# The connected determinant recursion and its cost

The term of order $n$ in the perturbation series of the Hubbard model is a sum over at least $n!$ connected diagrams. This tutorial derives a recursion that delivers the sum of their integrands, at one configuration of vertex positions and times, in $O(3^n+n^32^n)$ operations. It then shows that, inside the radius of convergence, the work needed to reach an error $\epsilon$ is bounded by a power of $1/\epsilon$.

## 1. Model and conventions

Set $\hbar=k_B=1$ and let the inverse temperature $\beta$ be finite. Take a periodic simple cubic lattice with unit spacing and $N_s$ sites, at least three along each edge. The operator $\psi_{\mathbf r\sigma}$ removes an electron of spin $\sigma$ from site $\mathbf r$, and $\hat n_{\mathbf r\sigma}=\psi^\dagger_{\mathbf r\sigma}\psi_{\mathbf r\sigma}$ is the occupation. With the chemical potential $\mu$ included, the Hamiltonian is

$$H=H_0+U\sum_{\mathbf r}\hat n_{\mathbf r\uparrow}\hat n_{\mathbf r\downarrow},\qquad H_0=\sum_{\mathbf k\sigma}\xi_{\mathbf k}\,\psi^\dagger_{\mathbf k\sigma}\psi_{\mathbf k\sigma},$$

$$\xi_{\mathbf k}=-2t(\cos k_x+\cos k_y+\cos k_z)-\mu .$$

Here $t$ is the hopping energy between nearest neighbours and $U$ is the interaction energy of two electrons on one site. The observable $Q(U)$ is the thermal average of the spin-up occupation at the origin.

Operators depend on imaginary time through $O(\tau)=e^{\tau H_0}Oe^{-\tau H_0}$, and $\langle\cdots\rangle_0$ is the thermal average with $H_0$. A **vertex** is a point $x=(\mathbf r,\tau)$ at which the interaction acts, and $\int dx$ means $\sum_{\mathbf r}\int_0^\beta d\tau$. The observable sits at the external point $x_0=(\mathbf 0,0)$.

The ordering symbol $\mathcal T$ moves later times to the left, with a minus sign for each exchange of two fermion operators. At equal times it puts the creation operator on the left. Since $\psi_{\mathbf k}(\tau)=e^{-\xi_{\mathbf k}\tau}\psi_{\mathbf k}$, the free propagator of either spin is

$$g_{ij}=\langle\mathcal T\,\psi^\dagger(x_j)\psi(x_i)\rangle_0=\frac1{N_s}\sum_{\mathbf k}e^{i\mathbf k\cdot(\mathbf r_i-\mathbf r_j)-\xi_{\mathbf k}(\tau_i-\tau_j)}\times\begin{cases}f_{\mathbf k},&\tau_i\le\tau_j,\\ f_{\mathbf k}-1,&\tau_i>\tau_j,\end{cases}\tag{1}$$

where $f_{\mathbf k}=1/(e^{\beta\xi_{\mathbf k}}+1)$ is the Fermi function.

## 2. All diagrams from two determinants

Let $V=\{1,\dots,n\}$ label $n$ vertices and write $dX=dx_1\cdots dx_n$. Insert the Dyson expansion of $e^{-\beta H}$ in powers of $U$ into $Q=\mathrm{Tr}(e^{-\beta H}\hat n_{\mathbf 0\uparrow})/\mathrm{Tr}\,e^{-\beta H}$. Dividing both traces by $Z_0=\mathrm{Tr}\,e^{-\beta H_0}$ gives

$$Q(U)=\frac{\sum_{n\ge0}\frac{(-U)^n}{n!}\int a(V)\,dX}{\sum_{n\ge0}\frac{(-U)^n}{n!}\int a_0(V)\,dX}.\tag{2}$$

The integrand $a_0(V)$ is $\langle\mathcal T\prod_{i\in V}\hat n_\uparrow(x_i)\hat n_\downarrow(x_i)\rangle_0$, and $a(V)$ is the same average with the extra factor $\hat n_\uparrow(x_0)$. Coinciding times have zero measure in the integrals, so we take all times distinct.

Because $H_0$ is quadratic and conserves particle number, Wick's theorem applies. For one spin and any set $S$ of points, the average is the signed sum over all ways of pairing creation with annihilation operators. Each pairing is a permutation $\pi$ of $S$, so

$$D(S)\equiv\Big\langle\mathcal T\prod_{i\in S}\hat n(x_i)\Big\rangle_0=\sum_\pi\mathrm{sgn}(\pi)\prod_{i\in S}g_{i\pi(i)}=\det[g_{ij}]_{i,j\in S},\tag{3}$$

with $D(\varnothing)=1$. The two spins are independent under $H_0$, so their averages multiply:

$$a(S)=D(S\cup\{0\})\,D(S),\qquad a_0(S)=D(S)^2\qquad(S\subseteq V).\tag{4}$$

Each term of $a(V)$ is thus a pair of permutations: $\pi_\uparrow$ of $V\cup\{0\}$ and $\pi_\downarrow$ of $V$. Its **diagram** has a directed line from $i$ to $\pi_\sigma(i)$ for each spin. There are $(n+1)!\,n!$ terms in $a(V)$ and $(n!)^2$ in $a_0(V)$.

A diagram is **connected** if a chain of lines, of either spin, links every vertex to the point $0$. Define $c(V)$ as the sum of the connected terms of $a(V)$, signs included. For the empty set, $c(\varnothing)=a(\varnothing)=g_{00}$.

## 3. The recursion

Take any term of $a(V)$, and let $S$ be the set of vertices linked to $0$. No line joins $S\cup\{0\}$ to the remaining set $V\setminus S$. Each of the two permutations therefore splits into one permutation of the linked part and one of the remainder.

The sign of a permutation is the product of the signs of such parts, and the product of propagators factorises in the same way. The term is therefore a term of $c(S)$ multiplied by a term of $a_0(V\setminus S)$. Conversely, any such pair of terms combines into one term of $a(V)$ whose linked set is $S$. This correspondence is one to one, so sorting the terms by $S$ gives

$$a(V)=\sum_{S\subseteq V}c(S)\,a_0(V\setminus S).\tag{5}$$

The term with $S=V$ is $c(V)$, because $a_0(\varnothing)=1$. Solving for it gives the **connected determinant recursion**

$$\boxed{\,c(V)=a(V)-\sum_{S\subsetneq V}c(S)\,a_0(V\setminus S)\,}\tag{6}$$

The sum runs over all proper subsets, including the empty one. The argument used no property of the vertex positions, so (6) holds for each configuration before integration, and for each subset of $V$ in place of $V$.

To relate $c$ to the observable, integrate (5) over all vertices. Renaming integration variables shows that the $\binom nm$ subsets of size $m$ contribute equally. Since $\binom nm/n!=1/[m!\,(n-m)!]$, the numerator of (2) is the product of its denominator and the series built from $c$. Cancelling the denominator leaves

$$Q(U)=\sum_{n\ge0}q_nU^n,\qquad q_n=\frac{(-1)^n}{n!}\int c(V)\,dX.\tag{7}$$

On a finite lattice both traces are entire functions of $U$, and the denominator of (2) equals 1 at $U=0$. Hence $Q$ is analytic near $U=0$, and (7) has a radius of convergence $R>0$.

### The first two orders

For one vertex, (6) gives

$$c(\{1\})=(g_{00}g_{11}-g_{01}g_{10})g_{11}-g_{00}g_{11}^2=-g_{01}g_{10}g_{11}.$$

For two vertices, subtract $g_{00}D(\{1,2\})^2$, $c(\{1\})g_{22}^2$ and $c(\{2\})g_{11}^2$ from $a(\{1,2\})$. Six of the twelve terms remain:

$$\begin{aligned}c(\{1,2\})={}&(g_{01}g_{12}g_{20}+g_{02}g_{21}g_{10})(g_{11}g_{22}-g_{12}g_{21})\\&+(g_{01}g_{10}g_{22}+g_{02}g_{20}g_{11})\,g_{12}g_{21}.\end{aligned}$$

In the first line a spin-up loop passes through all three points. In the second line a spin-down loop attaches the vertex that the spin-up loop through $0$ misses.

### A check at zero hopping

For $t=0$ the propagator vanishes between different sites, so a connected diagram has all its vertices at the origin. The occupation commutes with $H_0$ and equals its own square. Thus $D(S)=f$ for every nonempty $S$ at the origin, where $f=z/(1+z)$ and $z=e^{\beta\mu}$. Writing $c_n$ for the value with $n$ vertices, (6) gives

$$c_0=f,\qquad c_1=f^2(1-f),\qquad c_2=f^2(1-f)(1-2f^2).$$

Summing directly over the four states of one site gives

$$Q=\frac{z+z^2e^{-\beta U}}{1+2z+z^2e^{-\beta U}}=f-\beta Uc_1+\tfrac12(\beta U)^2c_2+O(U^3),$$

which agrees with (7) in both sign and factor.

## 4. The number of connected diagrams

Every vertex of a connected diagram can be reached from $0$ by following directed lines with a definite sequence of spins. A relabelling that leaves the diagram unchanged must fix the end of every such path, so it is the identity. Each diagram shape, or **topology**, therefore occurs with $n!$ distinct labellings. If $d_n$ is the number of topologies, $c(V)$ contains $n!\,d_n$ terms.

The correspondence behind (5) also counts terms:

$$(n+1)!\,n!=\sum_{m=0}^n\binom nm\,m!\,d_m\,[(n-m)!]^2.$$

Dividing by $n!$ and isolating the last term gives

$$d_n=(n+1)!-\sum_{m=0}^{n-1}d_m\,(n-m)!,\qquad d_0=1.\tag{8}$$

A diagram is connected whenever $\pi_\uparrow$ is a single cycle through all $n+1$ points. There are $n!$ such cycles, and each combines with any of the $n!$ choices of $\pi_\downarrow$. Together with (8) this gives

$$n!\le d_n\le(n+1)!.$$

All labellings of a topology have the same integral, so one labelling of each suffices for $q_n$. Even with this saving, evaluating the diagrams one by one takes at least $n!$ operations.

## 5. The operation count

We count each multiplication or division as one operation and disregard rounding. Every addition or subtraction below accompanies a multiplication, so including them would at most double the count. The matrix $g_{ij}$ is taken as already filled. The lattice enters through its entries alone, so the count is independent of $N_s$.

**Determinants.** Equation (4) needs $D$ for all subsets of the $n+1$ points. In Gaussian elimination, clearing a column with $j$ rows below the pivot takes $j$ divisions and $j^2$ multiplications. Multiplying the $m$ pivots of an $m\times m$ matrix takes $m-1$ more. A full elimination with $m\ge1$ therefore costs

$$\sum_{j=1}^{m-1}(j+j^2)+m-1=\frac{m^3+2m-3}{3}.$$

Forming $a(S)$ and $a_0(S)$ adds two multiplications for each of the $2^n$ subsets of $V$. To sum over sizes, apply $x\,d/dx$ repeatedly to $(1+x)^P$ and set $x=1$:

$$\sum_m\binom Pm m=P\,2^{P-1},\qquad\sum_m\binom Pm m^3=P^2(P+3)\,2^{P-3}.$$

With $P=n+1$, and with the empty determinant costing nothing, the total is

$$K_n^{\rm det}=\sum_{m=1}^{n+1}\binom{n+1}{m}\frac{m^3+2m-3}{3}+2^{n+1}=1+\frac{2^n}{12}(n+1)(n^2+5n+12).\tag{9}$$

**Subtractions.** Encode each subset of $V$ as an $n$-bit integer. A proper subset has a smaller code than the set containing it. Running through the codes in increasing order and storing each $c(S)$ thus makes every value available when (6) needs it. A set of size $m$ has $2^m-1$ proper subsets, each costing one multiplication. The binomial theorem gives

$$K_n^{\rm rec}=\sum_{m=0}^n\binom nm(2^m-1)=3^n-2^n.\tag{10}$$

The sum of all connected diagrams at one vertex configuration therefore costs

$$\boxed{\,K_n=K_n^{\rm rec}+K_n^{\rm det}=O(3^n+n^32^n)\,}\tag{11}$$

and the stored tables hold $O(2^n)$ numbers. Since $n^3(2/3)^n$ tends to zero, $K_n$ is bounded by a constant times $3^n$.

## 6. Work needed for a given error

We truncate (7) at order $n_*$ and evaluate its integrals by Monte Carlo sampling. The mean square error is the squared truncation error plus the sampling variance. Keeping each below or at $\epsilon^2/2$ ensures a root-mean-square error of at most $\epsilon$.

### Truncation

Assume $0<|U|<R$ and choose $\rho$ with $|U|<\rho<R$. Cauchy's estimate gives $|q_n|\le A\rho^{-n}$, where $A$ is the maximum of $|Q|$ on the circle of radius $\rho$ in the complex $U$ plane. With $\theta=|U|/\rho<1$, the geometric series gives

$$\Big|\sum_{n>n_*}q_nU^n\Big|\le\frac{A\,\theta^{n_*+1}}{1-\theta}.\tag{12}$$

This is at most $\epsilon/\sqrt2$ if $n_*+1\ge\ell$, where

$$\ell=\frac{\ln(C/\epsilon)}{\ln(1/\theta)},\qquad C=\frac{\sqrt2\,A}{1-\theta}.$$

Take $\epsilon$ small enough that $\ell>1$, and choose $n_*=\lceil\ell\rceil-1$, which is less than $\ell$. For any $b>1$ it follows that

$$b^{\,n_*}<b^{\,\ell}=(C/\epsilon)^{\ln b/\ln(1/\theta)}.\tag{13}$$

A cost exponential in the order is therefore a power of $1/\epsilon$.

### Variance of one sample

The term $q_0=g_{00}$ needs no sampling. For $n\ge1$, draw independent configurations from a normalised density $p_n(X)>0$. By (7), the weight $w_n=(-1)^nc(V)/(n!\,p_n)$ has mean $q_n$. We need its standard deviation $\sigma_n$ to obey

$$\sigma_n\le B\Lambda^n\tag{14}$$

with constants $B$ and $\Lambda$. On a finite lattice this can be proved as follows.

The product $Z_0D(S)$ is a trace of occupation operators alternating with factors $e^{-s_jH_0}$, where the intervals $s_j\ge0$ add up to $\beta$. Hölder's inequality for traces bounds the contribution of each exponential by $Z_0^{s_j/\beta}$ and that of each occupation operator by 1. Hence $|D|\le1$, and by (4) also $|a|\le1$ and $|a_0|\le1$.

We now show by induction that $|c(V)|\le2^nn!$. It holds for $n=0$, and (6) gives it for $n=1$. For $n\ge2$, inserting the bound for smaller sets into (6) gives

$$\frac{|c(V)|}{2^nn!}\le\frac1{2^nn!}+\sum_{j=1}^n\frac{2^{-j}}{j!}\le\frac18+\sqrt e-1<1.$$

Uniform sampling has $p_n=(\beta N_s)^{-n}$, so $|w_n|\le(2\beta N_s)^n$. This proves (14) with $B=1$ and $\Lambda=2\beta N_s$. In what follows, $B$ and $\Lambda$ are any constants for which (14) holds with the chosen density. Increasing $\Lambda$ preserves (14), so we take $\Lambda\rho\ge1$.

### Distributing the samples

Assume that drawing a configuration and filling $g_{ij}$ take work at most polynomial in $n$. By (11), one sample then costs at most $\kappa_n=\kappa\,3^n$ for some constant $\kappa$. With $M_n$ samples at order $n$, the variance of the truncated series is at most $\sum_n v_n^2/M_n$, where $v_n=B(|U|\Lambda)^n$. The work $W$ is at most $\sum_nM_n\kappa_n$.

The Cauchy–Schwarz inequality says that the product of these two sums is at least $Y^2$, where

$$Y=\sum_{n=1}^{n_*}v_n\sqrt{\kappa_n}=B\sqrt\kappa\sum_{n=1}^{n_*}y^n,\qquad y=\sqrt3\,|U|\Lambda.$$

Equality holds when $M_n$ is proportional to $v_n/\sqrt{\kappa_n}$. We therefore choose

$$M_n=\left\lceil\frac{2Y}{\epsilon^2}\,\frac{v_n}{\sqrt{\kappa_n}}\right\rceil,$$

which keeps the variance at or below $\epsilon^2/2$. Rounding up adds at most one sample at each order, so

$$W\le\frac{2\kappa B^2}{\epsilon^2}\Big(\sum_{n=1}^{n_*}y^n\Big)^2+\frac32\,\kappa\,3^{n_*}.\tag{15}$$

For $y<1$ the sum is bounded, and the first term is $O(\epsilon^{-2})$. For $y>1$ the sum is below $y^{n_*+1}/(y-1)$. By (13), the first term is then bounded by a power of $1/\epsilon$ with exponent

$$2+\frac{2\ln y}{\ln(1/\theta)}=\frac{\ln(3\Lambda^2\rho^2)}{\ln(\rho/|U|)}.$$

The second term of (15) has exponent $\ln3/\ln(\rho/|U|)$, which does not exceed this expression because $\Lambda\rho\ge1$. Combining the cases gives

$$\boxed{\,W=O(\epsilon^{-\alpha}),\qquad\alpha=\max\left\{2,\ \frac{\ln(3\Lambda^2\rho^2)}{\ln(\rho/|U|)}\right\}}\tag{16}$$

for $y\ne1$. For $y=1$ the sum equals $n_*$, and $W=O(\epsilon^{-2}\ln^2(1/\epsilon))$. At a fixed time per operation, the running time obeys the same bounds.

Evaluating each diagram separately up to the same order costs at least $n_*!$. Since $\ln n_*!\ge n_*(\ln n_*-1)$ and $n_*$ grows in proportion to $\ln(1/\epsilon)$, that cost outgrows every power of $1/\epsilon$.

The premises of (16) are $0<|U|<R$, independent samples, the variance bound (14) and the stated cost per sample, all at fixed $\beta$, $\mu$ and lattice. For a bound that holds as $N_s\to\infty$, it is an additional premise that $A$, $\rho$, $B$, $\Lambda$ and $\kappa$ can be chosen independently of $N_s$.

## 7. Numerical illustration: orders 8, 10 and 12 on the cubic lattice

Consider one vertex configuration on the cubic lattice, with the matrix $g_{ij}$ filled from (1). The operation counts follow from (9) to (11) and the diagram counts from (8). None of them depends on $U/t$, $\beta$ or $\mu$.

To attach an error to each order, take $U/t$ = 2. Assume the model constants $A$ = 1, $\rho/t$ = 4 and $\Lambda t$ = 0.5. The last row of the table and the exponent below rest on these assumed values.

| Quantity | $n$ = 8 | $n$ = 10 | $n$ = 12 |
|---|---|---|---|
| Vertex subsets, $2^n$ | 256 | 1024 | 4096 |
| Determinant operations, $K_n^{\rm det}$ | 22273 | 152065 | 958465 |
| Recursion operations, $K_n^{\rm rec}$ | 6305 | 58025 | 527345 |
| Total operations, $K_n$ | 28578 | 210090 | 1.49 × 10⁶ |
| Connected topologies, $d_n$ | 2.73 × 10⁵ | 3.20 × 10⁷ | 5.20 × 10⁹ |
| Terms in $c(V)$, $n!\,d_n$ | 1.10 × 10¹⁰ | 1.16 × 10¹⁴ | 2.49 × 10¹⁸ |
| Ratio $d_n/K_n$ | 9.56 | 152 | 3500 |
| Truncation bound (12) for $n_*=n$ | 0.00391 | 9.77 × 10⁻⁴ | 2.44 × 10⁻⁴ |

At all three orders the determinants cost more than the recursion, although the $3^n$ term dominates as $n\to\infty$. At all three orders the total operation count is smaller than the number of topologies, so the recursion is cheaper than a separate evaluation of the diagrams even at one operation per diagram. From order 8 to order 12, the number of topologies grows by a factor of 1.90 × 10⁴, while the operation count grows by a factor of 52.0.

The number of operations $K_n$ and its two parts, (9) and (10), are plotted against the order $n$ on a logarithmic scale, together with the number of topologies $d_n$ from (8) and its bounds $n!$ and $(n+1)!$. The topologies outnumber the operations from $n=7$ on, and the gap widens rapidly because $d_n$ grows factorially and $K_n$ only exponentially. The recursion overtakes the determinants as the larger part of the cost only at $n$ = 15.

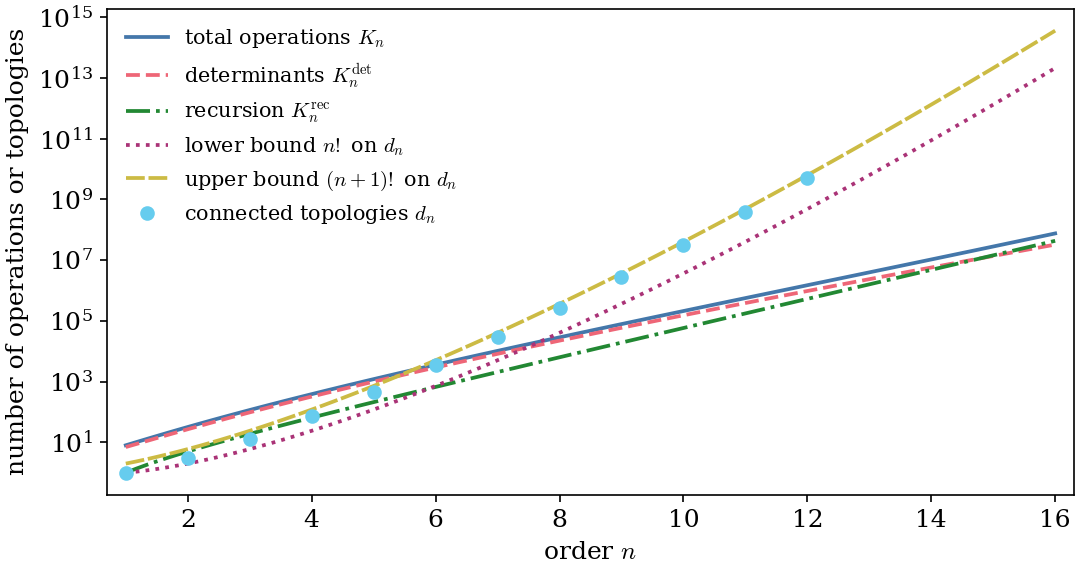

The assumed constants give $\theta$ = 0.50 and $y$ = 1.73, which exceeds 1. Equation (16) then gives $\alpha$ = 3.58. In this model, halving the target error multiplies the power-law bound on the work by $2^\alpha$ = 12.